# Closed load-line current of a source-degenerated cell transistor

## Circuit, conventions and premises

An n-channel transistor and a magnetic tunnel junction are in series. The junction connects the transistor's source to ground, and the drain is held at the voltage $V_D$. All node voltages are measured from ground. The current $I$ is positive when it flows from drain to source and on through the junction to ground. The derivation uses the following premises.

1. The circuit is in a steady state, and no current enters the gate or the body terminal. The drain current therefore equals the junction current.
2. The junction stays in one magnetic state and is ohmic, with a constant resistance $R>0$. The source then sits at the voltage $V_S=IR$.
3. The threshold voltage $V_T$ is constant; in particular, it does not change with $V_S$.
4. In saturation the transistor obeys the square law
$$I=\frac{k}{2}\,(V_{GS}-V_T)^2,\qquad V_{GS}-V_T>0,\qquad V_{DS}\ge V_{GS}-V_T, \tag{1}$$
with gain factor $k>0$. The factor $1/2$ belongs to the definition of $k$ used here. For $V_{GS}\le V_T$ the current is zero.
5. The gate is held at a fixed voltage $V_G$, and
$$V_0=V_G-V_T>0. \tag{2}$$
6. At fixed channel length, $k$ is proportional to the channel width $W$. Widening the transistor changes neither $R$ nor $V_0$.

The quantity $V_0$ is the overdrive that the transistor would have with its source at ground. The overdrive that it has in the circuit is smaller, because the junction current lifts the source. It is denoted by
$$u=V_{GS}-V_T=V_G-IR-V_T=V_0-IR. \tag{3}$$

## The saturation condition

The condition on the drain in (1) can be put in terms of fixed voltages. Since $V_{DS}=V_D-IR$ and $V_{GS}-V_T=V_0-IR$, the condition reads
$$V_D-IR\ge V_0-IR .$$
The source voltage cancels, which leaves
$$V_D\ge V_0. \tag{4}$$
This inequality contains neither $k$ nor $R$. If it holds for one transistor width, it holds for every width, so the limit of large $k$ can be taken without leaving saturation. Condition (4) is assumed from here on.

## One operating point exists

Inserting (3) into the square law gives the load-line equation
$$I=\frac{k}{2}\,(V_0-IR)^2,\qquad V_0-IR>0. \tag{5}$$

The transistor cannot be off. If it were, then $I=0$, and (3) would give $u=V_0>0$, which contradicts the condition $u\le 0$ for an off transistor. The operating point therefore has $u>0$, or $I<V_0/R$. The square law also requires $I>0$.

On the interval $0\le I\le V_0/R$, define
$$F(I)=I-\frac{k}{2}(V_0-IR)^2 .$$
Its end values have opposite signs:
$$F(0)=-\frac{kV_0^2}{2}<0,\qquad F\!\left(\frac{V_0}{R}\right)=\frac{V_0}{R}>0 .$$
Its derivative is
$$F'(I)=1+kR\,(V_0-IR)\ge 1 .$$
A continuous, strictly increasing function that changes sign has exactly one zero. Equation (5) thus fixes one current.

## Solving the load-line equation

It is convenient to solve for the overdrive $u$ first. By (3), the current is $I=(V_0-u)/R$. By the square law, it is also $ku^2/2$. Equating the two and multiplying by $R$ gives
$$\frac{kR}{2}\,u^2+u-V_0=0. \tag{6}$$

The product of the two roots is $-2V_0/(kR)$, which is negative. One root is therefore positive and the other negative, and the condition $u>0$ selects the positive one. With the abbreviation
$$s=\sqrt{1+2kRV_0}>1, \tag{7}$$
the quadratic formula gives
$$u=\frac{s-1}{kR}. \tag{8}$$

Substitution into $I=(V_0-u)/R$ yields
$$I=\frac{1}{R}\left(V_0-\frac{s-1}{kR}\right)=\frac{kRV_0-s+1}{kR^2},$$
and hence the closed load-line current
$$\boxed{\,I=\frac{1+kRV_0-\sqrt{1+2kRV_0}}{kR^2}\,}. \tag{9}$$

The negative root of (6) would reverse the sign of the square root in (9). It solves the squared equation but has $u<0$, so it is not a state of the transistor.

## Two equivalent forms

Equation (7) gives $s^2-1=2kRV_0$, that is,
$$kR=\frac{(s-1)(s+1)}{2V_0}.$$
Inserting this into (8) gives
$$u=\frac{2V_0}{s+1}. \tag{10}$$
The current then follows from $I=(V_0-u)/R$:
$$I=\frac{V_0}{R}\,\frac{s-1}{s+1}. \tag{11}$$
It also follows from $I=ku^2/2$:
$$I=\frac{2kV_0^2}{(s+1)^2}. \tag{12}$$

Form (11) compares the current with $V_0/R$, the current at which the source would have risen by the whole of $V_0$. Form (12) compares it with $kV_0^2/2$, the current of the same transistor with its source grounded. Because $s>1$, the two forms give the bounds
$$I<\frac{V_0}{R},\qquad I<\frac{kV_0^2}{2}. \tag{13}$$

The number $s$ has a circuit meaning. The transconductance at the operating point is the derivative of the square law with respect to the overdrive, $g_m=ku$. By (8),
$$s=1+g_mR. \tag{14}$$
The response of the current to a small change of gate voltage is $g_m/s$, with $g_m$ taken at the operating point, as the next section but one derives.

## Limits of small resistance and large gain factor

For $R\to0$ at fixed $k$ and $V_0$, equation (7) gives $s\to1$. Form (12) then gives
$$\lim_{R\to0}I=\frac{kV_0^2}{2},$$
which is the square law with a grounded source.

For $k\to\infty$ at fixed $R$ and $V_0$, the number $s$ grows without bound. The fraction in (11) tends to one, so
$$\lim_{k\to\infty}I=\frac{V_0}{R}. \tag{15}$$
The distance from this limit follows from (3) and (10):
$$\frac{V_0}{R}-I=\frac{u}{R}=\frac{2V_0}{R(s+1)} .$$
Since $s/\sqrt{k}\to\sqrt{2RV_0}$, the overdrive obeys
$$\lim_{k\to\infty}\sqrt{k}\,u=\sqrt{\frac{2V_0}{R}}. \tag{16}$$
The missing current therefore falls asymptotically as $k^{-1/2}$. In this limit, halving the remaining shortfall takes four times the width.

## Response to small changes

Let $k$, $V_0$ and $R$ change by small amounts. The differential of (5) is
$$dI=\frac{u^2}{2}\,dk+ku\,(dV_0-R\,dI-I\,dR).$$
The terms in $dI$ are collected on the left, where their coefficient is $1+kuR=s$. With $u^2/2=I/k$ and $ku=(s-1)/R$, the result is
$$s\,dI=\frac{I}{k}\,dk+\frac{s-1}{R}\,dV_0-\frac{(s-1)I}{R}\,dR .$$
The three partial derivatives are therefore
$$\frac{\partial I}{\partial k}=\frac{I}{ks},\qquad
\frac{\partial I}{\partial V_0}=\frac{s-1}{sR}=\frac{g_m}{1+g_mR},\qquad
\frac{\partial I}{\partial R}=-\frac{(s-1)I}{sR}. \tag{17}$$

The first and third derivatives take a simple form as relative sensitivities:
$$\frac{\partial\ln I}{\partial\ln k}=\frac1s,\qquad
\frac{\partial\ln I}{\partial\ln R}=-\left(1-\frac1s\right). \tag{18}$$
Their magnitudes add up to one. As the transistor is widened, $s$ rises, and control of the current passes from the gain factor to the junction resistance. The two sensitivities have equal magnitude at $s=2$, which by (7) means $kRV_0=3/2$.

## Diminishing returns from width

The finite limit (15) shows that the total gain from widening is bounded. That each further equal step in width brings less current is a separate statement, and it follows from the slope. Combining (12) with the first derivative in (17) gives
$$\frac{\partial I}{\partial k}=\frac{2V_0^2}{s(s+1)^2}>0. \tag{19}$$
The current rises with $k$. Since $s$ also rises with $k$, the slope falls. Explicitly, (7) gives $\partial s/\partial k=RV_0/s$, and
$$\frac{d}{ds}\left[\frac{1}{s(s+1)^2}\right]=-\frac{(s+1)+2s}{s^2(s+1)^3}=-\frac{3s+1}{s^2(s+1)^3}.$$
The chain rule then yields
$$\frac{\partial^2 I}{\partial k^2}=-\frac{2RV_0^3\,(3s+1)}{s^3(s+1)^3}<0. \tag{20}$$

The current is thus a strictly concave function of $k$. For a finite step $\Delta>0$, the gain is the integral of the slope,
$$I(k+\Delta)-I(k)=\int_0^{\Delta}\frac{\partial I}{\partial k}(k+q)\,dq .$$
Raising the starting value $k$ lowers the integrand at every $q$, so the same step gives a smaller gain. By premise 6, the same holds for equal steps of width.

Repeated doubling also becomes less effective. Integrating the first relation of (18) from $k$ to $2k$, with the integration variable written as $kt$, gives
$$\ln\frac{I(2k)}{I(k)}=\int_1^2\frac{dt}{t\sqrt{1+2ktRV_0}} .$$
The integrand falls with $k$ at each $t$. The current ratio per doubling therefore decreases steadily, from 2 in the limit $k\to0$ to 1 in the limit $k\to\infty$.

## Gain factor for a required current

A required current can be written as a fraction $f$ of its upper limit, $I=fV_0/R$ with $0<f<1$. Equation (5) becomes
$$\frac{fV_0}{R}=\frac{k}{2}V_0^2(1-f)^2,$$
so the necessary gain factor is
$$k_f=\frac{2f}{(1-f)^2RV_0}. \tag{21}$$
The denominator vanishes as $f\to1$. The limiting current $V_0/R$ is approached but is not reached with any finite width.

## Numerical illustration

Consider a CoFeB/MgO junction with a resistance of 3000 Ω, treated as ohmic and held in one magnetic state. The grounded-source overdrive is $V_0=$ 0.7 V, and the gain factor is $k=$ 1 mA/V². The drain is held at an assumed voltage of 1.0 V. This exceeds $V_0$, so condition (4) is met and the transistor is saturated.

The dimensionless product in (9) is
$$kRV_0=\;$$
2.10, and (7) gives $s=$ 2.28. The closed expression (9) then yields a current of

**$I=$ 0.0911 mA.**

The junction voltage is $IR=$ 0.273 V, and the remaining overdrive is $u=$ 0.427 V. Their sum is $V_0$, as (3) requires. With the source grounded, the same transistor would carry 0.245 mA. The upper limit set by the junction is $V_0/R=$ 0.233 mA, of which the cell reaches 39.0%.

The effect of width follows from (11) when $k$ is multiplied by whole numbers at fixed $R$ and $V_0$:

| Width relative to the first cell | $I$ (mA) | Gain over the preceding row (mA) |
|---|---:|---:|
| 1 | 0.0911 | – |
| 2 | 0.119 | 0.0275 |
| 3 | 0.134 | 0.0152 |
| 4 | 0.144 | 0.0101 |

Each equal addition of width brings less current than the one before, in agreement with (20). Doubling the original width raises the current by 30.2%. To reach $f=9/10$ of the limiting current, (21) requires a gain factor of 85.7 mA/V², which is 85.7 times the original width.

The current $I$ is plotted against the gain factor $k$ at fixed $R=$ 3000 Ω and $V_0=$ 0.7 V, together with the lower of the two bounds in (13). The load-line current leaves the origin along the grounded-source line $kV_0^2/2$, then flattens and approaches the junction limit $V_0/R$ slowly from below. It lies furthest below the bounds where they meet, at $k=2/(RV_0)=$ 0.952 mA/V².

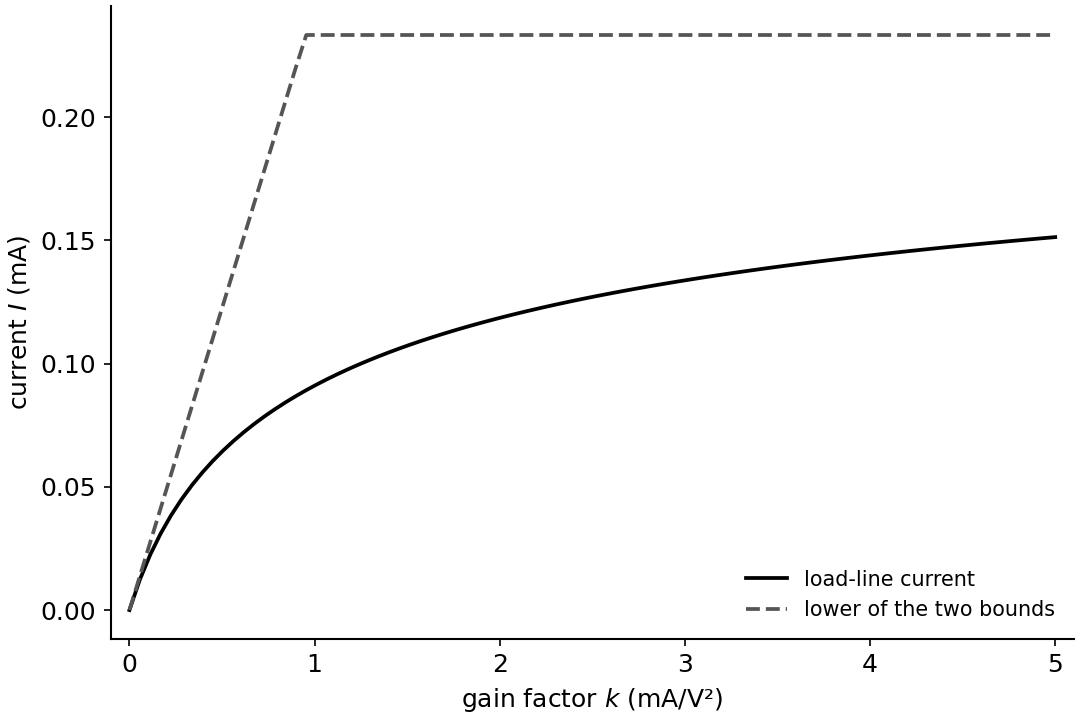

